\section*{Short-time uptake by a body of arbitrary smooth shape}

A solute diffuses into a body whose surface is held at a fixed concentration. At short times the solute occupies a thin layer beneath the surface, and the uptake can be found from the area and the curvature of that surface. The derivation below builds an approximate profile in the layer, bounds its error, and integrates it over the body. The result is then applied to a spheroidal grain in a model polysilicon film.

\subsection*{1. Premises and result}

The body is bounded and has volume $V$. Its surface $\mathcal S$ has area $S$ and is smooth, meaning that it has derivatives of every order. The body keeps its shape during diffusion. The diffusion coefficient $D$ is a constant scalar, so transport is isotropic and independent of concentration. The initial concentration is uniform and equal to $c_0$. For $t>0$ the surface concentration is $c_s\neq c_0$. There are no sources or sinks inside.

With $u=(c-c_0)/(c_s-c_0)$, Fick's second law and its conditions become
\begin{equation}
\partial_t u=D\,\Delta u,\qquad u=1 \ \mbox{on}\ \mathcal S,\qquad u=0\ \mbox{inside at}\ t=0 .
\label{problem}
\end{equation}
The fractional uptake is the amount taken up divided by the amount $V(c_s-c_0)$ that brings the whole body to $c_s$:
\begin{equation}
F(t)=\frac1V\int u\,dV .
\label{defF}
\end{equation}

Let $k_1$ and $k_2$ be the principal curvatures of the surface, counted positive where the body is convex. A sphere of radius $R$ then has $k_1=k_2=1/R$. The mean curvature and the Gaussian curvature are
\begin{equation}
H=\frac{k_1+k_2}{2},\qquad K=k_1k_2 .
\end{equation}
The result to be derived is, for $t\to0$,
\begin{equation}
F(t)=\frac{2S}{V}\sqrt{\frac{Dt}{\pi}}-\frac{Dt}{V}\oint_{\mathcal S}H\,dS+O(t^{3/2}) .
\label{result}
\end{equation}

\subsection*{2. Coordinates that follow the surface}

Let $y$ be a point on the surface, $n(y)$ the outward unit normal there, and $\xi$ the depth measured inward along the normal. A point in the layer is
\begin{equation}
x=y-\xi\,n(y),\qquad 0\le\xi\le\delta .
\end{equation}
By the tubular neighbourhood theorem, a smooth closed surface admits a depth $\delta>0$ for which each point of the layer has one such pair $(y,\xi)$. We also choose $\delta$ so small that $\delta|k_i|\le 1/2$ everywhere on the surface.

A step $dy$ along the $i$-th principal direction changes the normal by $k_i\,dy$. The point at depth $\xi$ therefore moves by $(1-k_i\xi)\,dy$. An area element $dS$ at the surface corresponds to an area $J\,dS$ at depth $\xi$, and the volume element is $dV=J\,d\xi\,dS$, with
\begin{equation}
J=(1-k_1\xi)(1-k_2\xi)=1-2H\xi+K\xi^2 .
\label{J}
\end{equation}
The choice of $\delta$ gives $1/4\le J\le 9/4$.

The normals meet each parallel surface at right angles, and $\xi$ is arc length along them. The Laplacian therefore splits into a normal part and a tangential part:
\begin{equation}
\Delta f=\partial_\xi^2 f+\frac{J_\xi}{J}\,\partial_\xi f+\Delta_\xi f .
\label{laplacian}
\end{equation}
Here $J_\xi=\partial J/\partial\xi$, and $\Delta_\xi$ is the Laplace--Beltrami operator of the parallel surface at depth $\xi$. It differentiates with respect to $y$ alone. Differentiating Eq.~(\ref{J}) and separating the value at $\xi=0$ gives
\begin{equation}
\frac{J_\xi}{J}=-2H+\xi\beta,\qquad
\beta=\frac{2K-4H^2+2HK\xi}{J} .
\label{beta}
\end{equation}
Since $J\ge1/4$, the function $\beta$ is bounded in the layer.

\subsection*{3. Profile in the layer}

On a flat surface the normal part of the problem is solved by
\begin{equation}
E(\xi,t)=\mathrm{erfc}(\eta),\qquad \eta=\frac{\xi}{2\sqrt{Dt}},\qquad \partial_tE=D\,\partial_\xi^2E .
\label{E}
\end{equation}
This function equals 1 at $\xi=0$ and tends to 0 at each $\xi>0$ as $t\to0$.

Curvature adds the term $-2H\,\partial_\xi u$ to the Laplacian. To compensate for it, we use the identity
\begin{equation}
(\partial_t-D\,\partial_\xi^2)(\xi E)=-2D\,\partial_\xi E ,
\end{equation}
which follows from the product rule and Eq.~(\ref{E}). Multiplied by $H$, its right-hand side cancels the term $+2HD\,\partial_\xi E$ that $E$ alone leaves in $\partial_t u-D\Delta u$. The corrected profile is
\begin{equation}
g=(1+H\xi)\,E .
\label{g}
\end{equation}
It still satisfies $g=1$ at the surface. Where $H>0$, it lies above the flat profile at every depth $\xi>0$ in the layer.

\subsection*{4. What the profile leaves unbalanced}

The derivatives of $g$ are
\begin{equation}
\partial_\xi g=(1+H\xi)E_\xi+HE,\qquad
\partial_\xi^2 g=(1+H\xi)E_{\xi\xi}+2HE_\xi .
\end{equation}
Inserting them and Eq.~(\ref{beta}) into Eq.~(\ref{laplacian}), the terms in $E_{\xi\xi}$ cancel against $\partial_tg$, and the two terms $\pm2HE_\xi$ cancel each other. The residual $r=\partial_tg-D\Delta g$ is then
\begin{equation}
r=D\left[2H^2(\xi E_\xi+E)-\beta\xi\{(1+H\xi)E_\xi+HE\}-\xi E\,\Delta_\xi H\right] .
\label{r}
\end{equation}
Each term contains either $E$ or $\xi E_\xi$, multiplied by a bounded factor. For $\eta\ge0$ these satisfy
\begin{equation}
E\le e^{-\eta^2},\qquad |\xi E_\xi|=\frac{2}{\sqrt\pi}\,\eta\,e^{-\eta^2}\le\frac{2}{\sqrt\pi}\,e^{-\eta^2/2},
\end{equation}
where the last step uses $\eta e^{-\eta^2/2}<1$. Hence there is a constant $C$, fixed by the shape and by $\delta$, such that
\begin{equation}
|r|\le C D\,e^{-\eta^2/2} .
\label{rbound}
\end{equation}
The residual is thus confined to a layer whose thickness scales as $\sqrt{Dt}$.

To extend the profile to the whole body, let $\chi(\xi)$ be a smooth function equal to 1 for $\xi\le\delta/2$ and to 0 for $\xi\ge\delta$. Define $u_a=\chi g$ in the layer and $u_a=0$ deeper inside. The residual of $u_a$ is
\begin{equation}
r_a=\chi r-D\left[\chi''g+2\chi'\partial_\xi g+\chi'\frac{J_\xi}{J}\,g\right] .
\end{equation}
The bracket differs from zero only for $\delta/2\le\xi\le\delta$. There $E$ and $E_\xi$ carry a factor no larger than $e^{-\delta^2/(16Dt)}$, which vanishes faster than any power of $t$, even after division by $\sqrt{Dt}$. Integrating Eq.~(\ref{rbound}) over the layer with
\begin{equation}
\int_0^\infty e^{-\xi^2/(8Dt)}\,d\xi=\sqrt{2\pi Dt}
\end{equation}
therefore yields, for all sufficiently small $t$ and a new constant $C_1$,
\begin{equation}
\int|r_a|\,dV\le C_1D\sqrt{Dt} .
\label{L1}
\end{equation}

\subsection*{5. The error in the uptake}

Let $e=u-u_a$. Both functions equal 1 on the surface, so $e=0$ there, and inside the body
\begin{equation}
\partial_te=D\Delta e-r_a .
\end{equation}
Pick a start time $t_0>0$ and let $m$ solve the companion problem
\begin{equation}
\partial_tm=D\Delta m+|r_a|,\qquad m=0\ \mbox{on}\ \mathcal S,\qquad m=|e|\ \mbox{at}\ t_0 .
\end{equation}
The functions $m-e$ and $m+e$ have non-negative sources and non-negative initial values, and they vanish on the surface. By the maximum principle both are non-negative, so $|e|\le m$. The same principle gives $m\ge0$. Since $m$ is zero on the surface and non-negative inside, its outward normal derivative satisfies $\partial_nm\le0$. The divergence theorem then gives
\begin{equation}
\frac{d}{dt}\int m\,dV=D\oint\partial_nm\,dS+\int|r_a|\,dV\le\int|r_a|\,dV .
\end{equation}
In physical terms, a wall held at zero can remove solute but cannot supply it. Integrating from $t_0$ to $t$,
\begin{equation}
\int|e(t)|\,dV\le\int|e(t_0)|\,dV+\int_{t_0}^{t}\!\int|r_a|\,dV\,dt' .
\end{equation}
Now let $t_0\to0$. Both $u$ and $u_a$ remain bounded and tend to zero at each interior point, so the first integral on the right vanishes by dominated convergence. Equation~(\ref{L1}) bounds the second:
\begin{equation}
\int|u-u_a|\,dV\le C_1\int_0^tD\sqrt{Dt'}\,dt'=\frac23\,C_1(Dt)^{3/2} .
\label{error}
\end{equation}
Replacing $u$ by $u_a$ in Eq.~(\ref{defF}) thus changes $F$ by $O(t^{3/2})$. The term linear in $t$ can be taken from $u_a$.

\subsection*{6. Integrating the profile}

The integral of $u_a$ contains the profile factor $1+H\xi$ and the area factor $J$. Their product is
\begin{equation}
(1+H\xi)(1-2H\xi+K\xi^2)=1-H\xi+(K-2H^2)\xi^2+HK\xi^3 .
\label{product}
\end{equation}
The shrinking area contributes $-2H\xi$, the raised profile returns $+H\xi$, and $-H\xi$ remains.

Replacing $\chi$ by 1 and the upper limit $\delta$ by infinity alters the integral over $\xi$ by an amount that vanishes faster than any power of $t$. The moments needed follow from integration by parts:
\begin{equation}
\int_0^\infty\xi^jE\,d\xi=(2\sqrt{Dt})^{j+1}\,\frac{\Gamma(j/2+1)}{(j+1)\sqrt\pi} .
\end{equation}
For $j=0$ and $j=1$ this gives
\begin{equation}
\int_0^\infty E\,d\xi=2\sqrt{\frac{Dt}{\pi}},\qquad \int_0^\infty\xi E\,d\xi=Dt .
\label{moments}
\end{equation}
The terms with $j=2$ and $j=3$ are of order $t^{3/2}$ and $t^2$. Therefore
\begin{equation}
\int u_a\,dV=2S\sqrt{\frac{Dt}{\pi}}-Dt\oint_{\mathcal S}H\,dS+O(t^{3/2}) .
\end{equation}
Division by $V$, together with Eq.~(\ref{error}), proves Eq.~(\ref{result}).

The ratio of the curvature term to the leading term is
\begin{equation}
\rho=\frac{\sqrt{\pi Dt}}{2}\,\overline H,\qquad \overline H=\frac1S\oint_{\mathcal S}H\,dS .
\label{ratio}
\end{equation}
Two bodies with equal $S/V$ and equal $D$ share the leading term, and the area-averaged mean curvature $\overline H$ separates them at the next order.

\subsection*{7. Sphere and cylinder}

Write $\tau=Dt/R^2$. A sphere has $S/V=3/R$ and $H=1/R$, so that
\begin{equation}
F_{\rm sphere}=6\sqrt{\frac{\tau}{\pi}}-3\tau+O(\tau^{3/2}) .
\end{equation}
For an infinitely long cylinder the solution does not vary along the axis, and no solute crosses a plane normal to it. The derivation then holds per unit length, with $V$, $S$ and the curvature integral taken per unit length. One principal curvature is $1/R$ and the other is zero, so $H=1/(2R)$ and $S/V=2/R$. The result is
\begin{equation}
F_{\rm cylinder}=4\sqrt{\frac{\tau}{\pi}}-\tau+O(\tau^{3/2}) .
\end{equation}

How far into the uptake does the short-time result remain useful for a sphere? The plot compares the leading term alone and the two-term expression with the full solution $F=1-(6/\pi^2)\sum_{n=1}^{\infty}n^{-2}e^{-n^2\pi^2\tau}$, as functions of $\tau$. The leading term passes complete uptake already at $\tau=$ 0.087, whereas the two-term curve stays close to the full solution until most of the uptake is over, then turns down and falls below it.

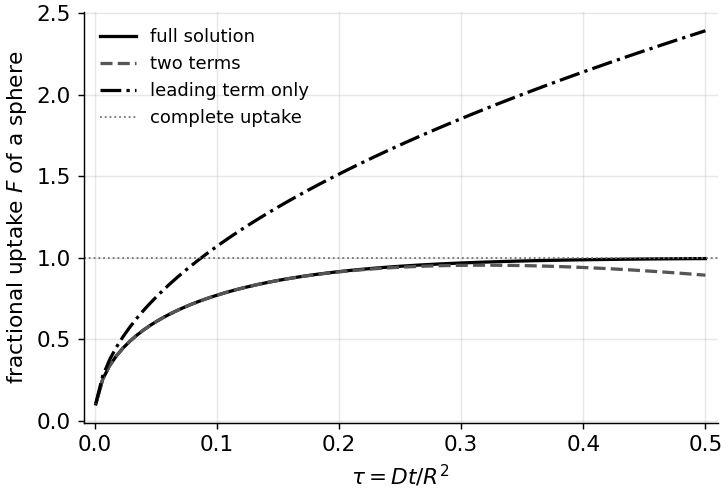

\subsection*{8. Dopant uptake by a spheroidal grain}

Consider a columnar grain in a model polysilicon film. The grain is an elongated spheroid with equatorial semi-axis $a$ and polar semi-axis $\ell>a$. The surrounding grain boundary holds the dopant concentration at the grain surface at $c_s$, and the grain is initially undoped, so $c_0=0$.

Describe the surface by the distance $a\sin\theta$ from the axis and the height $\ell\cos\theta$, with $0\le\theta\le\pi$. The arc length along a meridian grows at the rate
\begin{equation}
G=\sqrt{a^2\cos^2\theta+\ell^2\sin^2\theta} .
\end{equation}
The curvature formulas for a surface of revolution give
\begin{equation}
k_1=\frac{a\ell}{G^3},\qquad k_2=\frac{\ell}{aG},\qquad dS=2\pi a\,G\sin\theta\,d\theta .
\end{equation}
With $x=\cos\theta$ and $f=\sqrt{\ell^2-a^2}$ one has $G^2=\ell^2-f^2x^2$. The area is
\begin{equation}
S=2\pi a\int_{-1}^{1}\sqrt{\ell^2-f^2x^2}\,dx=2\pi a\left[a+\frac{\ell^2}{f}\arcsin\frac f\ell\right],
\end{equation}
and the curvature integral is
\begin{equation}
M=\oint H\,dS=\pi\ell\int_{-1}^{1}\left(1+\frac{a^2}{\ell^2-f^2x^2}\right)dx
=2\pi\left[\ell+\frac{a^2}{f}\,\mathrm{artanh}\frac f\ell\right] .
\end{equation}
The volume is $V=4\pi a^2\ell/3$.

Take $a=$ 50 nm, $\ell=$ 100 nm and an anneal of 20 s. The diffusion coefficient is an assumed 10⁻¹⁴ cm$^2$/s, and the surface concentration is an assumed 10²⁰ cm$^{-3}$. The formulas give $S=$ 5.37 × 10⁴ nm$^2$, $V=$ 1.05 × 10⁶ nm$^3$ and $M=$ 867 nm.

The diffusion length $\sqrt{Dt}$ is 4.47 nm. It is smaller than the smallest principal radius of curvature, $a^2/\ell=$ 25.0 nm, which occurs at the poles because $G\ge a$. The leading term of Eq.~(\ref{result}) is 0.2588, and the curvature term subtracts 0.0166. The two-term uptake is
\begin{equation}
F\approx\frac{2S}{V}\sqrt{\frac{Dt}{\pi}}-\frac{DtM}{V},
\end{equation}
with the value 0.242. The mean dopant concentration in the model grain is accordingly $Fc_s=$ 2.42 × 10¹⁹ cm$^{-3}$. By Eq.~(\ref{ratio}), curvature lowers the flat-surface estimate by 6.4 percent.